# Inversion charge from two potential profiles

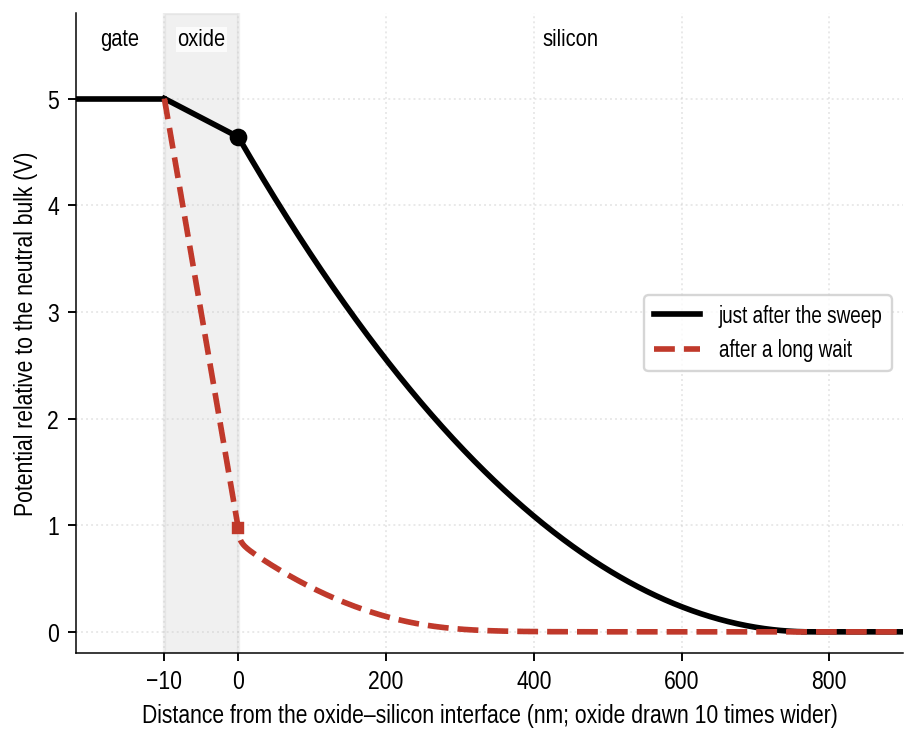

**Question:** I have these computed potential profiles for a MOS capacitor, but no plot of the electron density. Can I still get the inversion charge after the long wait? The silicon is p-type with $N=10^{16}\ \mathrm{cm^{-3}}$, the oxide is 10 nm of SiO₂, and T = 300 K.

**Answer:** Yes, with one vertical and one horizontal distance. The black curve serves as your reference, because it contains no inversion electrons.

**1. Vertical: the black dot to the red square.** Both curves start from the same gate potential, so the drop in interface potential, $\Delta\psi$, is exactly the voltage gained by the oxide. The stretched oxide scale doesn't matter here. With $C_{ox}=0.345\ \mathrm{\mu F/cm^2}$, each volt between the markers means

$$\frac{C_{ox}}{q}=2.15\times10^{12}\ \mathrm{cm^{-2}}$$

more negative charges in the silicon. This is the net gain: electrons added minus ionized acceptors lost from the depletion layer.

**2. Horizontal: red to black at equal potential.** Measure this at about 0.4 V. I get $L\approx440$ nm. Try another height between 0.2 and 0.7 V and you'll find nearly the same distance: in this range the red curve is the black one shifted sideways. Where electrons are negligible, both obey the same Poisson equation, and uniform doping gives it no preferred position. Equal potential therefore means equal field, and equal depletion charge deeper in the wafer. The shift is the thickness of depleted silicon that has disappeared:

$$NL\approx4.4\times10^{11}\ \mathrm{cm^{-2}}.$$

Stay within that range. Higher up, the electron layer steepens the red curve; lower down, its thermal hole tail meets the sharp depletion edge assumed for the black one.

**3. Add them.** The electrons have to replace the lost acceptor charge as well as supply the net gain:

$$n_{inv}=\frac{C_{ox}}{q}\,\Delta\psi+NL.$$

With your reading of the marker separation, this should come to about $8.4\times10^{12}\ \mathrm{cm^{-2}}$. You never have to decide where the soft red depletion edge lies.

**How far to trust it:** the vertical reading controls the error. Misreading it by 0.1 V changes the answer by about $2\times10^{11}\ \mathrm{cm^{-2}}$, whereas 20 nm in $L$ changes it by only $2\times10^{10}\ \mathrm{cm^{-2}}$.

The red profile also treats the electrons classically. Quantum confinement would move roughly 0.15 V from the oxide to the silicon while hardly changing the depletion width, which removes about $3\times10^{11}\ \mathrm{cm^{-2}}$. For a real device I'd quote $8\times10^{12}\ \mathrm{cm^{-2}}$ and leave off the second digit.